Free-induction signal of an electron spin coupled to ten ²⁹Si nuclei

Result

An electron spin S in a magnetic field along z couples to N spin-1/2 nuclei I_k through the secular Hamiltonian

H/ħ = ω_e S_z + ω_n Σ_k I_kz + Σ_k A_k S_z I_kz.  (1)

The spin operators are dimensionless, and their z components have eigenvalues ±1/2. The Zeeman frequencies ω_e and ω_n and the couplings A_k are angular frequencies. There are three premises.

(i) The field is high, in the sense that the hyperfine flip-flop terms are omitted and (1) is taken as the whole Hamiltonian during a run.

(ii) The nuclei are unpolarised and uncorrelated. The signal is an average over runs in which each of the 2^N nuclear configurations has probability 2^(−N).

(iii) Each run starts at t = 0 with the electron spin along +x, independently of the nuclei.

With S₊ = S_x + iS_y, define the coherence in the rotating frame as L(t) = exp(−iω_e t) ⟨S₊(t)⟩/⟨S₊(0)⟩. Then

L(t) = Π_k cos(A_k t/2).  (2)

Define a dephasing time and an effective number of nuclei by

T₂* = √(8/Σ_k A_k²),  N_eff = (Σ_k A_k²)²/Σ_k A_k⁴.  (3)

For a sequence of baths, L tends to the Gaussian G(t) = exp[−(t/T₂*)²] at every fixed t/T₂* if and only if N_eff → ∞. For equal couplings N_eff = N.

Problem

A model Si/SiGe quantum dot holds one electron in a field B = 1 T. The electron has an assumed g factor of 2 and couples to N = 10 nuclei of ²⁹Si, each of spin 1/2. All ten have the same coupling A, with the assumed value A/2π = 100 kHz. Premises (i) to (iii) hold, and all numerical results belong to this model.

(a) Derive L(t) and find the frequencies and weights of its spectral lines.

(b) Derive the condition for the Gaussian limit. Find T₂* and compare it with the time at which L first falls to 1/e.

(c) Find the first zero and the first full revival of the signal.

(d) Now let one of the ten nuclei have the assumed coupling 5A instead. Find N_eff, T₂* and the first zero.

Solution

(a) Signal and spectrum

Every I_kz commutes with H, so a configuration of nuclear quantum numbers m_k = ±1/2 is conserved during a run. In that configuration the nuclear Zeeman term multiplies both electron states by the same phase factor, which cancels from expectation values. The electron levels are split by ħΩ, where

Ω = ω_e + Σ_k A_k m_k.

Apart from the common phase, the initial state (|↑⟩ + |↓⟩)/√2 evolves into

[exp(−iΩt/2)|↑⟩ + exp(iΩt/2)|↓⟩]/√2.

Since S₊ = |↑⟩⟨↓|, this state has ⟨S₊⟩ = exp(iΩt)/2. Dividing by the initial value 1/2 and removing the factor exp(iω_e t) leaves exp(it Σ_k A_k m_k). By premise (ii) the m_k are independent, so the average over configurations factorises:

L(t) = Π_k ½[exp(iA_k t/2) + exp(−iA_k t/2)] = Π_k cos(A_k t/2).

This proves (2). The probability of finding the spin along +x of the rotating frame is 1/2 plus the mean spin component along that axis, so P(t) = [1 + L(t)]/2.

For the dot, the frame rotates at ω_e/2π = gμ_B B/h = 28.0 GHz, with μ_B the Bohr magneton. The coupling is

A = 2π × 100 kHz = 6.28 × 10⁵ s⁻¹,

or ħA = 4.14 × 10⁻¹⁰ eV. With equal couplings, the binomial theorem gives

L(t) = cos^N(At/2) = 2^(−N) Σ_n C(N, n) exp[i(n − N/2)At],  (4)

where n = 0, …, N counts the nuclei with m_k = +1/2 and C(N, n) is the binomial coefficient. For N = 10 there are eleven lines, displaced from ω_e/2π by MA/2π, where M = n − N/2. Their weights are C(10, n)/1024:

M = 0: offset 0 kHz, weight 0.246
M = ±1: offset ±100 kHz, weight 0.205 each
M = ±2: offset ±200 kHz, weight 0.117 each
M = ±3: offset ±300 kHz, weight 0.0439 each
M = ±4: offset ±400 kHz, weight 0.00977 each
M = ±5: offset ±500 kHz, weight 9.77 × 10⁻⁴ each

Each m_k has mean zero and variance 1/4, so Ω has variance σ² = Σ_k A_k²/4, and T₂* = √2/σ. Here the root-mean-square width is σ/2π = (√N/2)(A/2π) = 158 kHz.

(b) Gaussian limit and decay time

Put x_k = A_k t/2 and τ = t/T₂*. The definitions (3) give

Σ_k x_k² = 2τ²,  Σ_k x_k⁴ = 4τ⁴/N_eff.

While every |x_k| < π/2, the expansion ln cos x = −x²/2 − x⁴/12 − … yields

ln L = −τ² − τ⁴/(3N_eff) − ….  (5)

To prove sufficiency, let N_eff → ∞ at fixed τ. No x_k⁴ exceeds the sum 4τ⁴/N_eff, so all the x_k tend to zero uniformly. For small x the magnitude of ln cos x + x²/2 is bounded by a constant times x⁴. Hence |ln L + τ²| is bounded by a constant times τ⁴/N_eff, and L → G.

To prove necessity, take 0 < τ ≤ 1, so that |x_k| ≤ √2 < π/2. For 0 ≤ x < π/2 we have tan x ≥ x, and therefore d(tan x)/dx = 1 + tan²x ≥ 1 + x². Integrating twice from zero gives −ln cos x ≥ x²/2 + x⁴/12, and both sides are even in x. Summing over the nuclei gives

L/G ≤ exp[−τ⁴/(3N_eff)].

The ratio L/G can therefore tend to 1 only if N_eff → ∞.

For the ten equal couplings,

T₂* = √(8/N)/A = 0.894/(6.28 × 10⁵ s⁻¹) = 1.42 μs.

Setting (4) equal to 1/e gives the first 1/e time,

t_e = (2/A) arccos[exp(−1/N)] = 1.40 μs.

This is shorter than T₂* by 1.7 %. Equation (5) accounts for the difference: the condition τ² + τ⁴/(3N) = 1 gives τ = 1 − 1/(6N) to first order in 1/N, a shortening of 1.7 %.

Equation (4) and the Gaussian take the following values:

t = 0.5 μs: L = 0.8835, G = 0.8839
t = 1.0 μs: L = 0.6054, G = 0.6105
t = 2.0 μs: L = 0.1201, G = 0.1389
t = 3.0 μs: L = 0.0049, G = 0.0118
t = 9.0 μs: L = 0.6054, G = 4.4 × 10⁻¹⁸

(c) Zero and revival

The cosine in (4) first vanishes at

t₀ = π/A = 5 μs,

where P = 1/2. Because N is even, L touches zero without changing sign. At

t_r = 2π/A = 10 μs

each cosine equals −1, so L = (−1)^N = 1 and P = 1. Every configuration has then gained the phase 2πM in the rotating frame, with M an integer, and the signal repeats with period t_r. The Gaussian at the same time is exp(−Nπ²/2) = 3.7 × 10⁻²².

In units of the dephasing time the revival lies at t_r/T₂* = π√(N/2) = 7.02. This ratio grows without bound as N → ∞, so the revival is consistent with the Gaussian limit at fixed τ.

(d) One dominant nucleus

With one coupling 5A and nine couplings A, equation (2) becomes

L(t) = cos(5At/2) cos⁹(At/2).

The sums in (3) are Σ_k A_k² = 34 A² and Σ_k A_k⁴ = 634 A⁴. They give

N_eff = 1.82,  T₂* = 0.772 μs.

The strongly coupled nucleus sets the first zero, at t = π/(5A) = 1 μs, where the Gaussian with this T₂* still equals 0.187. The signal changes sign there. At t = 2π/(5A) = 2 μs it is

L = −cos⁹(π/5) = −0.148,

so that P = 0.426. This lies below 1/2, whereas a Gaussian coherence gives P > 1/2 at all finite times. The bath still contains ten nuclei, but N_eff has fallen from 10 to 1.82, and the first zero has moved from 3.51 T₂* to 1.30 T₂*, each measured in the dephasing time of its own bath.

A full revival at t_r = 10 μs, long after the Gaussians have decayed, appears in both signals in the figure, which shows L(t) and G(t) for the two baths with N = 10 and A/2π = 100 kHz. With equal couplings, L follows its Gaussian closely through the first decay. With one coupling raised to 5A, it decays sooner, falls below its own Gaussian and turns negative at 1 μs.

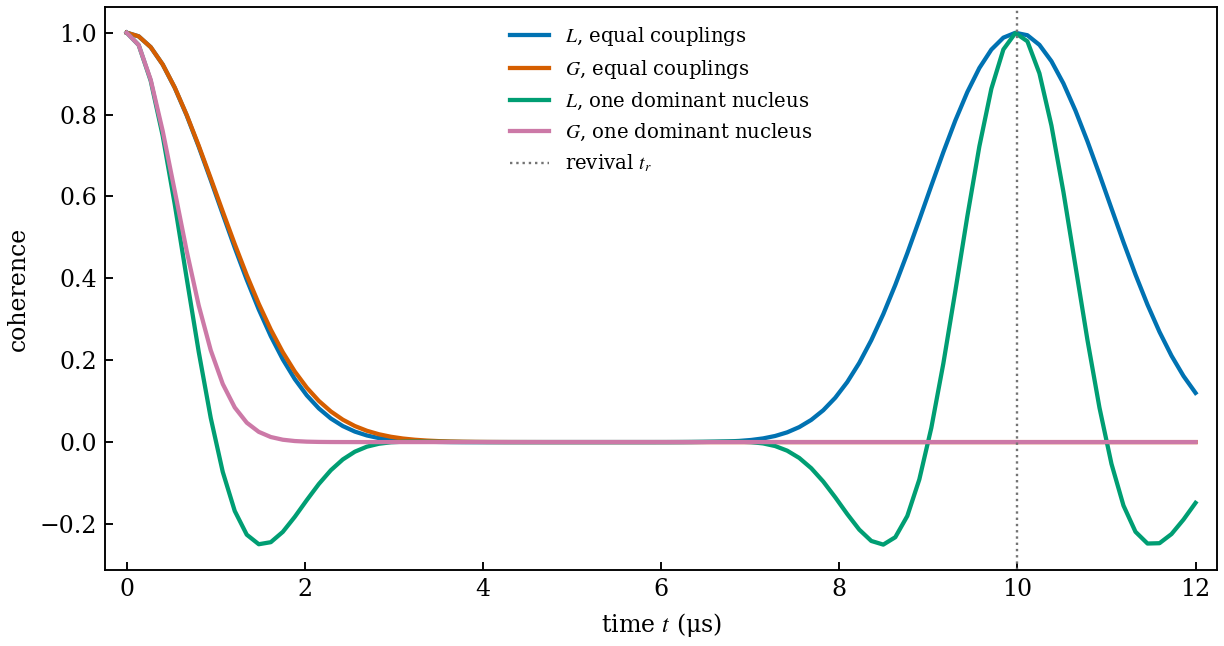

